\section*{Question}

A gas diffuses in a closed pore under a constant field gradient $G$, and a spin echo is recorded at time $t$. For $t$ much longer than the time needed to diffuse across the pore, the attenuation $E$ is said to obey
\begin{equation*}
\ln E=-c\,\frac{\gamma^2G^2L^4\,t}{D},
\end{equation*}
with $c=1/120$ for a slab of width $L$, $c=7/96$ for a cylinder of radius $L$ and $c=8/175$ for a sphere of radius $L$. How do these three numbers follow from the Gaussian phase approximation? Why does the diffusion coefficient $D$ stand in the denominator, and is a long echo time enough for the formula to hold? I would like to see it evaluated for propane gas in capillaries of 50~$\mu$m inner diameter.

\section*{Answer}

The Gaussian phase approximation reduces the echo to a time integral of the position autocorrelation function. That function is a sum of decaying exponentials, one for each diffusion mode, and $c$ is a sum over the modes which a Poisson equation gives in closed form. The formula needs a weak gradient as well as a long echo time; Section 7 derives this second condition.

\subsection*{1. Premises and notation}

\begin{enumerate}
\item The spins are independent. They are carried by molecules in Brownian motion with a constant, isotropic diffusion coefficient $D$. The walls reflect the molecules and cause no relaxation, and the molecules are uniformly distributed over the pore.
\item In the rotating frame a spin at coordinate $x$ precesses at the angular frequency $\gamma Gx$. The gyromagnetic ratio $\gamma$ and the gradient $G$ are constant and taken positive.
\item An instantaneous $90^\circ$ pulse acts at time $0$, an instantaneous $180^\circ$ pulse at $t/2$, and the echo is read at $t$. Any other transverse relaxation is independent of position. It therefore cancels from $E$, defined as the echo amplitude with the gradient divided by that without it.
\item The cumulant expansion of $\ln E$ in the spin phase is cut after the second order. This is the Gaussian phase approximation.
\end{enumerate}

The gradient is normal to the walls of the slab and perpendicular to the axis of the cylinder. Motion along the unbounded directions is independent of the confined motion and leaves $x$ unchanged, so those coordinates drop out. Each pore is then a ball of radius $a$ in $d$ dimensions: the slab has $d=1$ and $a=L/2$, the cylinder has $d=2$ and $a=L$, and the sphere has $d=3$ and $a=L$.

Put the origin at the centre, let $r$ be the distance from it in these $d$ dimensions, and write $\rho=r/a$ and $x=r\cos\theta$. For $d=1$, $\cos\theta$ means the sign of $x$. Angle brackets denote an average over molecular paths, and an overbar denotes an average over the pore volume $V$. The probability density of $\rho$ is $d$ times $\rho^{d-1}$, and $\cos^2\theta$ averages to $1/d$ because the $d$ Cartesian directions are equivalent. Hence, for a function $F$ of the radius,
\begin{equation}\label{avg}
\overline{F(\rho)\cos^2\theta}=\int_0^1F(\rho)\,\rho^{d-1}\,\mathrm{d}\rho .
\end{equation}
In particular $\overline{x^2}=a^2/(d+2)$, while $\overline{x}=0$ by symmetry.

\subsection*{2. From the phase to the position correlation}

The refocusing pulse reverses the sign of the phase gathered before it. Up to an overall sign, which is a convention, the phase of a spin at the echo is
\begin{equation}\label{phase}
\varphi=\gamma G\int_0^t f(s)\,x(s)\,\mathrm{d}s,\qquad
f(s)=\begin{cases}+1,&s<t/2,\\-1,&s>t/2,\end{cases}
\end{equation}
and $E=\langle e^{-i\varphi}\rangle$. Since $f$ integrates to zero, a constant added to $x$ leaves $\varphi$ unchanged, so $E$ does not depend on where the pore sits in the gradient.

The reflection $x\to-x$ maps each path onto an equally probable one of opposite phase. The odd moments of $\varphi$ therefore vanish, and the cumulant expansion reads
\begin{equation}\label{cum}
\ln E=-\frac{\langle\varphi^2\rangle}{2}
+\frac{\langle\varphi^4\rangle-3\langle\varphi^2\rangle^2}{24}-\dots
\end{equation}
Because $\varphi$ is proportional to $G$, this is a series in $G^2$. Premise 4 keeps its first term.

The uniform distribution is stationary, so the correlation $C(\sigma)=\langle x(s+\sigma)\,x(s)\rangle$ depends on the lag $\sigma$ and not on $s$. Squaring \eqref{phase} gives a double integral that is symmetric in its two times. Ordering the times supplies a factor 2, which cancels the $1/2$ in \eqref{cum}:
\begin{equation}\label{lag}
\ln E=-\gamma^2G^2\int_0^tW(\sigma)\,C(\sigma)\,\mathrm{d}\sigma,\qquad
W(\sigma)=\int_0^{t-\sigma}f(s)f(s+\sigma)\,\mathrm{d}s .
\end{equation}
The product in $W$ is $-1$ when the two times lie on opposite sides of the pulse and $+1$ otherwise. For $\sigma<t/2$ they lie on opposite sides for a range of $s$ of length $\sigma$, and on the same side for the remaining length $t-2\sigma$. For $\sigma>t/2$ they lie on opposite sides over the whole length $t-\sigma$. Thus
\begin{equation}\label{weight}
W(\sigma)=\begin{cases}t-3\sigma,&0\le\sigma\le t/2,\\ \sigma-t,&t/2\le\sigma\le t.\end{cases}
\end{equation}

The same weight gives the result for unbounded motion. As $f$ integrates to zero, the double integral is unchanged if $x(s)x(s')$ is replaced by $-\tfrac12[x(s)-x(s')]^2$, whose mean for free diffusion is $-D\sigma$. With $\int_0^tW\sigma\,\mathrm{d}\sigma=-t^3/12$ we get
\begin{equation}\label{free}
\ln E_{\mathrm{free}}=-\frac{\gamma^2G^2Dt^3}{12}.
\end{equation}

\subsection*{3. Eigenmode expansion}

By premise 1 the probability density obeys the diffusion equation with zero flux through the wall. Its modes satisfy
\begin{equation}\label{modes}
-\nabla^2\psi_n=\lambda_n\psi_n,\qquad
\partial_r\psi_n\big|_{r=a}=0,\qquad
\overline{\psi_m\psi_n}=\delta_{mn}.
\end{equation}
On a bounded region they form a complete set of real functions, with $\psi_0=1$, $\lambda_0=0$ and all other eigenvalues positive. The probability density for moving from $\mathbf r'$ to $\mathbf r$ in a time $\sigma$ is
\begin{equation}\label{prop}
P(\mathbf r,\sigma\,|\,\mathbf r')=\frac1V\sum_n\psi_n(\mathbf r)\,\psi_n(\mathbf r')\,e^{-D\lambda_n\sigma}.
\end{equation}
Multiply by $xx'$ and by the starting density $1/V$, and integrate over both positions. The two integrals factorise, leaving
\begin{equation}\label{corr}
C(\sigma)=\sum_nB_n\,e^{-D\lambda_n\sigma},\qquad B_n=\left(\overline{x\psi_n}\right)^2 .
\end{equation}
The constant mode has no weight because $\overline{x}=0$, so $C$ decays to zero.

Since $x=r\cos\theta$, orthogonality of the angular functions removes every mode whose angular factor is not $\cos\theta$. From here on, $n=1,2,\dots$ counts the remaining modes in order of increasing eigenvalue. Write such a mode as a multiple of $h(\rho)\cos\theta$ and put $\lambda=\alpha^2/a^2$. Equation \eqref{modes} becomes
\begin{equation}\label{radial}
\left(\rho^{d-1}h'\right)'+\left[\alpha^2\rho^{d-1}-(d-1)\rho^{d-3}\right]h=0,\qquad h(0)=0,\quad h'(1)=0 .
\end{equation}
Its solution is $h=g(\alpha\rho)$, where $g$ is the sine for $d=1$, the Bessel function $J_1$ for $d=2$ and the spherical Bessel function $j_1$ for $d=3$. The wall condition makes $\alpha_n$ the $n$th positive root of $g'(\alpha)=0$.

The weight $B_n$ requires an overlap integral and a norm, and both follow from \eqref{radial}. For the overlap, multiply the equation by $\rho$ and integrate from 0 to 1. Two integrations by parts turn the first term into $-h(1)+(d-1)\int_0^1\rho^{d-2}h\,\mathrm{d}\rho$. This integral cancels against the last term, so
\begin{equation}\label{overlap}
\int_0^1\rho^{d}h\,\mathrm{d}\rho=\frac{h(1)}{\alpha^2}.
\end{equation}
For the norm, define
\begin{equation*}
Q=\rho^dh'^2+(d-2)\rho^{d-1}hh'+\left[\alpha^2\rho^d-(d-1)\rho^{d-2}\right]h^2 .
\end{equation*}
Differentiate and eliminate $h''$ with \eqref{radial}. The terms in $h'^2$ and $hh'$ cancel, and $Q'=2\alpha^2\rho^{d-1}h^2$ remains. Near the origin $h$ is proportional to $\rho$, so $Q(0)=0$, and at the wall $h'=0$. Therefore
\begin{equation}\label{norm}
\int_0^1\rho^{d-1}h^2\,\mathrm{d}\rho=\frac{\alpha^2-d+1}{2\alpha^2}\,h(1)^2 .
\end{equation}
By \eqref{avg}, $B_n$ is $a^2$ times the square of \eqref{overlap}, divided by \eqref{norm}. The value $h(1)$ drops out:
\begin{equation}\label{Bn}
B_n=\frac{2a^2}{\alpha_n^2\,(\alpha_n^2-d+1)},\qquad \lambda_n=\frac{\alpha_n^2}{a^2}.
\end{equation}

\subsection*{4. The echo and its long-time form}

Integrating one exponential of rate $k$ against the two pieces of \eqref{weight} gives
\begin{equation}\label{kernel}
\int_0^tW(\sigma)\,e^{-k\sigma}\,\mathrm{d}\sigma=\frac tk-\frac{3-4e^{-kt/2}+e^{-kt}}{k^2}.
\end{equation}
The weights $B_n$ are positive and, by Parseval's theorem, add up to $\overline{x^2}$. The series \eqref{corr} thus converges uniformly and can be integrated term by term in \eqref{lag}. The Gaussian phase approximation at any echo time is then
\begin{equation}\label{full}
\ln E=-\gamma^2G^2\sum_nB_n\left[\frac{t}{D\lambda_n}
-\frac{3-4e^{-D\lambda_nt/2}+e^{-D\lambda_nt}}{D^2\lambda_n^2}\right].
\end{equation}

The bracket contains a term linear in $t$, a constant and decaying terms. To collect them, define
\begin{equation}\label{defs}
S_1=\sum_n\frac{B_n}{\lambda_n},\qquad
S_2=\sum_n\frac{B_n}{\lambda_n^2},\qquad
\Gamma=\frac{\gamma^2G^2S_1}{D},\qquad
t_0=\frac{3S_2}{DS_1}.
\end{equation}
For each mode the combination $4e^{-D\lambda_nt/2}-e^{-D\lambda_nt}$ is positive and smaller than $4e^{-D\lambda_1t/2}$. Equation \eqref{full} can therefore be written as
\begin{equation}\label{long}
\ln E=-\Gamma\,(t-t_0+\delta),\qquad
0<\delta<\tfrac43\,t_0\,e^{-D\lambda_1t/2}.
\end{equation}
Both $t_0$ and $1/(D\lambda_1)$ are pure numbers times $a^2/D$. For $t\gg a^2/D$ the remainder $\delta$ dies out exponentially, and $\ln E$ approaches $-\Gamma t$ with a relative correction $t_0/t$.

\subsection*{5. Summing the modes}

The sums in \eqref{defs} can be found without the roots $\alpha_n$, because dividing each mode amplitude by $\lambda_n$ inverts the Laplacian. Let $u$ solve
\begin{equation}\label{poisson}
-\nabla^2u=x,\qquad \partial_ru\big|_{r=a}=0,\qquad \overline{u}=0 .
\end{equation}
Multiply by $\psi_n$ and average. Green's identity moves the Laplacian onto $\psi_n$ with no surface term, since both functions have zero normal derivative at the wall. This gives $\lambda_n\overline{u\psi_n}=\overline{x\psi_n}$, and Parseval's theorem then yields
\begin{equation}\label{parseval}
S_1=\overline{xu},\qquad S_2=\overline{u^2}.
\end{equation}

In $d$ dimensions $\nabla^2x=0$ and $\nabla^2(r^2x)=2(d+2)x$. A multiple of $r^2x$ thus produces the source in \eqref{poisson}, and a multiple of $x$ can be added to meet the wall condition:
\begin{equation}\label{u}
u=\frac{(3a^2-r^2)\,x}{2(d+2)}=\frac{a^3\,(3\rho-\rho^3)\cos\theta}{2(d+2)}.
\end{equation}
The radial derivative is proportional to $1-\rho^2$ and vanishes at the wall, and the mean vanishes because $u$ is odd in $x$. With \eqref{avg}, the two averages become integrals of powers of $\rho$:
\begin{equation}\label{S1}
S_1=\frac{a^4}{2(d+2)}\left[\frac{3}{d+2}-\frac{1}{d+4}\right]
=\frac{(d+5)\,a^4}{(d+2)^2(d+4)},
\end{equation}
\begin{equation}\label{S2}
S_2=\frac{a^6}{4(d+2)^2}\left[\frac{9}{d+2}-\frac{6}{d+4}+\frac{1}{d+6}\right]
=\frac{(d^2+12d+38)\,a^6}{(d+2)^3(d+4)(d+6)}.
\end{equation}

For $d=1,2,3$, equation \eqref{S1} gives $S_1/a^4=2/15$, $7/96$ and $8/175$. In the slab $a^4=L^4/16$, which turns $2/15$ into $1/120$. With $c=S_1/L^4$, the long-time limit of \eqref{long} is
\begin{equation}\label{result}
\boxed{\;\ln E\simeq-\Gamma t=-c\,\frac{\gamma^2G^2L^4\,t}{D}\;}
\end{equation}
The table lists $c$, the offset $t_0$ obtained from \eqref{defs}, \eqref{S1} and \eqref{S2}, and the first root, which fixes the bound on $\delta$.

\begin{center}
\begin{tabular}{llcccc}
\hline
Pore & $L$ & $d$ & $c$ & $Dt_0/L^2$ & $\alpha_1$\\
\hline
slab & width & 1 & $1/120$ & $17/56$ & $\pi/2$\\
cylinder & radius & 2 & $7/96$ & $99/112$ & 1.841\\
sphere & radius & 3 & $8/175$ & $83/120$ & 2.082\\
\hline
\end{tabular}
\end{center}

\subsection*{6. Why $D$ is in the denominator}

Let $\Delta\omega$ be the root-mean-square precession frequency across the pore, and let $\tau_c$ be the time integral of the normalised correlation $C(\sigma)/C(0)$. By \eqref{corr} the integral of $C$ is $S_1/D$, and $C(0)=\overline{x^2}$, so
\begin{equation}\label{narrow}
\Delta\omega=\frac{\gamma Ga}{\sqrt{d+2}},\qquad
\tau_c=\frac{d+5}{(d+2)(d+4)}\,\frac{a^2}{D},\qquad
\Gamma=\Delta\omega^2\,\tau_c .
\end{equation}
Faster diffusion shortens $\tau_c$ but leaves $\Delta\omega$ unchanged, because the walls fix the range of $x$. That puts $D$ in the denominator. Two of the four powers of $L$ come from $\Delta\omega^2$ and two from $\tau_c$.

Without the refocusing pulse, $f=1$ and $W=t-\sigma$, and the right side of \eqref{kernel} becomes $t/k-(1-e^{-kt})/k^2$. The term linear in $t$ is the same, so the free induction signal of one pore has the same long-time decay rate $\Gamma$. An exponential decay at this rate corresponds to a Lorentzian line of half-width $\Gamma$ in angular frequency, whereas spins at rest would give a line of root-mean-square width $\Delta\omega$. The ratio of these widths is $\Delta\omega\,\tau_c$, and its fall with increasing $D$ is the motional narrowing.

\subsection*{7. The condition on the gradient}

To find what premise 4 leaves out, return to premises 1 to 3. During the first half of the sequence the normalised transverse magnetisation obeys the Bloch--Torrey equation,
\begin{equation}\label{BT}
\partial_sm=D\nabla^2m-i\gamma Gx\,m,\qquad \partial_rm\big|_{r=a}=0,\qquad m(\mathbf r,0)=1 .
\end{equation}
In the second half $f$ changes sign, so the evolution operator is the complex conjugate one. By Green's identity it can be moved, inside the volume average that defines the echo, onto the constant function 1, where it produces $m^*(\mathbf r,t/2)$. Hence $E=\overline{|m(\mathbf r,t/2)|^2}$.

For the rest of this section measure lengths in units of $a$, so that $u$, $S_1$ and $S_2$ are dimensionless. The modes of \eqref{BT} decay as $e^{-\mu Ds/a^2}$, where
\begin{equation}\label{eig}
(-\nabla^2+i\varepsilon x)\chi=\mu\chi,\qquad \varepsilon=\frac{\gamma Ga^3}{D}.
\end{equation}
The perturbation is bounded and the eigenvalue $\lambda_0=0$ is simple and isolated. For sufficiently small $\varepsilon$, the eigenvalue that grows out of it therefore has the smallest real part and is a power series in $\kappa=i\varepsilon$ with real coefficients. The reflection $x\to-x$ reverses $\kappa$, so the series is even and $\mu$ is real. The echo then decays at long times with the rate $\mu D/a^2$.

Normalise $\chi$ by $\overline{\chi}=1$. Averaging \eqref{eig} removes the Laplacian and leaves $\mu=\kappa\,\overline{x\chi}$. Now expand
\begin{equation*}
\chi=1-\kappa u+\kappa^2w+\kappa^3v+\dots,\qquad \mu=\mu_2\kappa^2+\mu_4\kappa^4+\dots,
\end{equation*}
where $u$, $w$ and $v$ have zero mean and zero normal derivative at the wall. The first order of \eqref{eig} is \eqref{poisson}, so $u$ is the function already found, and $\mu_2=-\overline{xu}=-S_1$. The second and third orders are
\begin{equation}\label{orders}
-\nabla^2w=xu-S_1,\qquad -\nabla^2v=S_1u-xw .
\end{equation}
Green's identity gives $\mu_4=\overline{xv}=\overline{u\,(-\nabla^2v)}$, so $v$ itself is not needed:
\begin{equation}\label{mu}
\mu=S_1\varepsilon^2+\mu_4\varepsilon^4+O(\varepsilon^6),\qquad
\mu_4=S_1S_2-\overline{xuw}.
\end{equation}
The first term reproduces $\Gamma$. The second is of order $G^4$ and therefore belongs to the fourth cumulant in \eqref{cum}; it is the part of that cumulant which grows linearly with $t$.

For the cylinder, $xu=(3\rho^2-\rho^4)(1+\cos2\theta)/16$. The rule $\nabla^2(\rho^p\cos l\theta)=(p^2-l^2)\rho^{p-2}\cos l\theta$ solves the first of equations \eqref{orders} term by term. Adding a multiple of $\rho^2\cos2\theta$ to meet the wall condition, and a constant to make the mean zero, gives
\begin{equation}\label{w}
w=\frac{4\rho^6-27\rho^4+42\rho^2-13}{2304}+\frac{\rho^6-8\rho^4+13\rho^2}{512}\cos2\theta .
\end{equation}
Averaging over the disc gives $\overline{xuw}=$~4.402 × 10⁻⁴, while $S_1S_2=$~0.001567. Their difference is $\mu_4=$~0.001126, so $\mu_4/S_1=$~0.01545, and the long-time decay rate in the cylinder is
\begin{equation}\label{corrected}
\frac{\mu D}{a^2}=\Gamma\left[1+\frac{\mu_4}{S_1}\,\varepsilon^2+O(\varepsilon^4)\right].
\end{equation}
The relative correction does not contain $t$, so lengthening the echo time does not reduce it. Under premises 1 to 3, equation \eqref{result} is thus the leading term in two small parameters, $a^2/(Dt)$ and $\varepsilon^2$. By \eqref{narrow}, $\Delta\omega\,\tau_c$ is a pure number times $\varepsilon$, so the weak-gradient condition is also the condition for motional narrowing.

\subsection*{8. Propane in capillaries}

Represent the propane by a model gas that obeys premises 1 to 3 and carries one kind of proton spin. Its parameters are assumed round values, $D=$~1~mm$^2$/s and $\gamma=$~270~rad\,ms$^{-1}$\,mT$^{-1}$, and the results below belong to this model. The capillaries are identical, parallel and infinitely long, with inner diameter 50~$\mu$m, so $L=a=$~25~$\mu$m. Apply $G=$~100~mT/m perpendicular to their axes and read the echo at $t=$~20~ms. Since $E$ does not depend on the position of a pore, the bundle has the attenuation of a single capillary.

The diffusion time is $a^2/D=$~0.625~ms, which makes $Dt/a^2=$~32. The exponent in the bound on $\delta$ is $D\lambda_1t/2=$~54.2, so $\delta$ does not affect the digits given below. The gradient parameter is $\varepsilon=$~0.422, for which the $\varepsilon^2$ term in \eqref{corrected} raises the decay rate by 0.27\,\%.

Equation \eqref{narrow} gives $\Delta\omega=$~337.5~rad/s and $\tau_c=$~0.182~ms, so the narrowing ratio is $\Delta\omega\,\tau_c=$~0.0615. The decay rate is
\begin{equation*}
\Gamma=\frac{7}{96}\,\frac{\gamma^2G^2a^4}{D},
\end{equation*}
which equals 20.8~s$^{-1}$ and corresponds to a decay time of 48.2~ms. The leading formula \eqref{result} then gives $-\ln E=$~0.415. Including the offset $t_0=$~0.552~ms from \eqref{long} lowers this to $-\ln E=$~0.404.

With the same gradient directed along the axes, the motion that sets the phase is free, and \eqref{free} gives $-\ln E_{\mathrm{free}}=$~486. With the gradient across the capillaries, the model gas retains an echo of $E=$~0.668 in the Gaussian phase approximation.

The echo time $t$ is varied in the figure, which shows $-\ln E$ from the first four modes of \eqref{full} for the model gas at fixed $a=$~25~$\mu$m, $D=$~1~mm$^2$/s and $G=$~100~mT/m. At short times few molecules reach the wall, and the curve runs just below the $t^3$ law \eqref{free} of free diffusion. Around $a^2/D=$~0.625~ms it bends over, and it then approaches the linear law $\Gamma t$ of \eqref{result} from below, with the relative gap $t_0/t$.

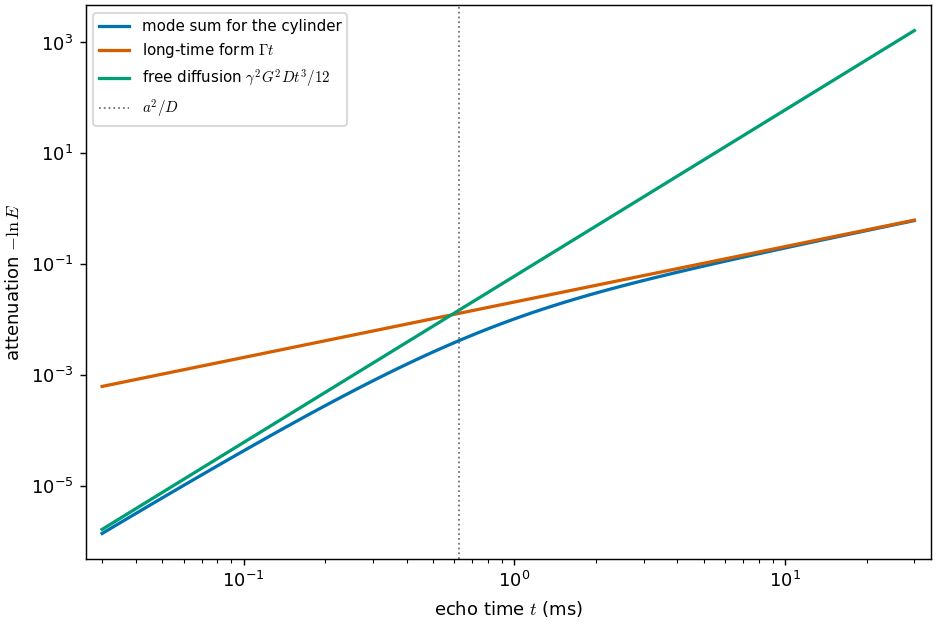

